# How a measurement delay changes a lifetime forecast

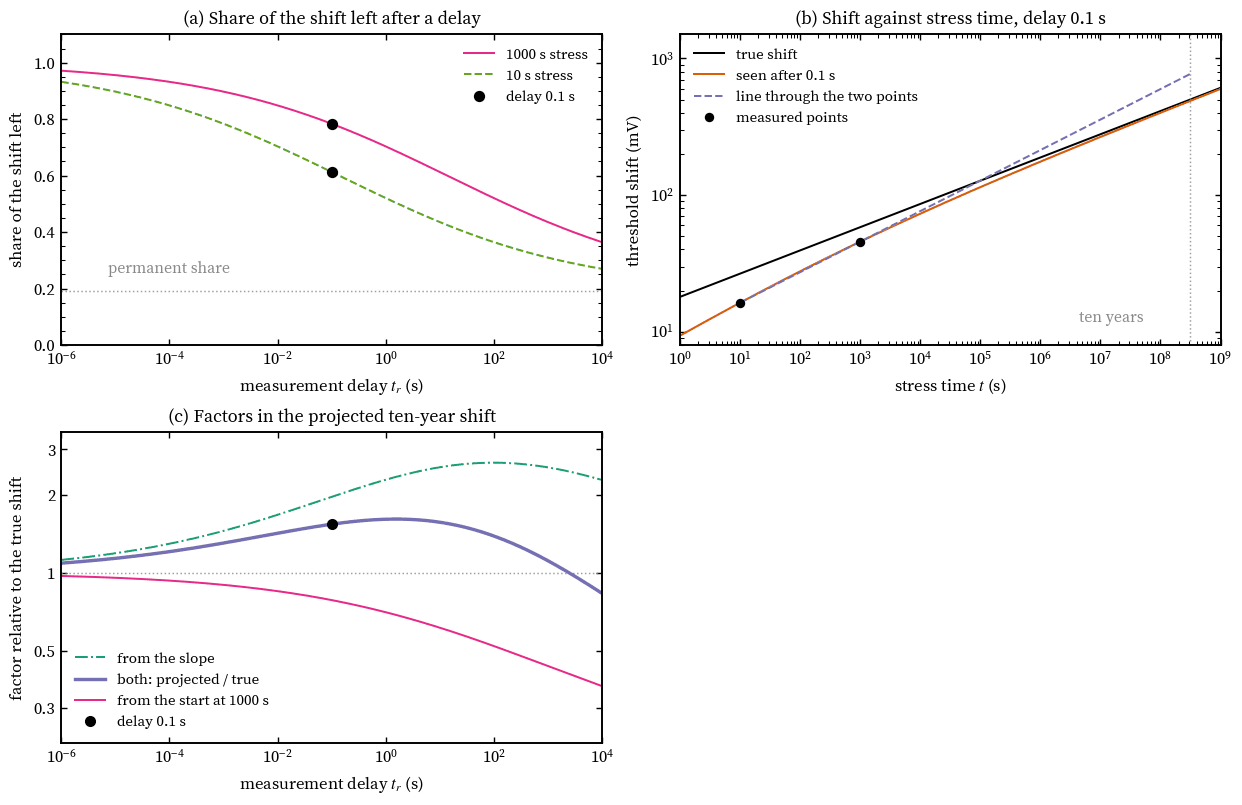

A transistor held under gate bias at elevated temperature slowly shifts its threshold voltage, and part of the shift recovers once the stress stops. The curves come from an empirical model with fitted parameters: power-law growth, then recovery towards a permanent share. "True" means the model's shift at the instant the stress ends, even at ten years.

**1. In panel (a), what sets the share that survives a delay?**

Start at the black dot on the green dashed curve and move right at constant height until you meet the magenta curve. The delay has grown a hundredfold, and so has the stress time, from 10 s to 1000 s. The same step works at any height that both curves reach, so only the ratio of delay to stress time matters. A fixed delay is therefore "longer" for a briefly stressed device.

**2. What does this do to the slope in panel (b)?**

Both measured points lie below the black line, but the earlier one has lost the larger fraction. The line through them is therefore too steep. With surviving shares of 0.61 and 0.78, two decades of stress time apart, the added slope is

$$\frac{\log_{10}(0.78/0.61)}{2}\approx 0.053.$$

The black line's own slope is 0.17, so the apparent exponent is about 0.22. The orange curve shows what measurements at longer stress times would give: it bends towards the black line, because 0.1 s becomes negligible beside the stress time. The straight dashed line misses that bend.

**3. How can a measurement that reads too low forecast too much?**

The forecast starts at 1000 s with only 0.78 of the true shift. From there to ten years is about 5.5 decades, over which the added slope contributes a factor of $10^{0.053\times5.5}\approx1.95$. Together,

$$0.78\times1.95\approx1.5.$$

That is the height of the black dot in panel (c), and the gap between the dashed and black lines at the ten-year mark in panel (b). The low start is a fixed loss, while the slope error grows with every decade of extrapolation.

**4. In panel (c), the thick curve returns to 1 at a long delay. Would that delay make the method reliable?**

Find the crossing and read the other two curves directly above and below it. The start factor is about 0.4 and the slope factor about 2.5. Two large errors cancel.

To test the cancellation, keep the delay but forecast one year instead of ten. The start factor stays at 0.4. The extrapolation now spans 4.5 decades, so the slope factor falls to $2.5^{4.5/5.5}\approx2.1$, and the forecast comes out at $0.4\times2.1\approx0.84$ of the true shift. The agreement belonged to one chosen horizon. At the left edge of the panel, the factors are about 0.97 and 1.12, each close to 1. The forecast is then about 9% too high for ten years and 7% for one year: not a perfect match, but a small error that hardly depends on the horizon.

Timing: the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
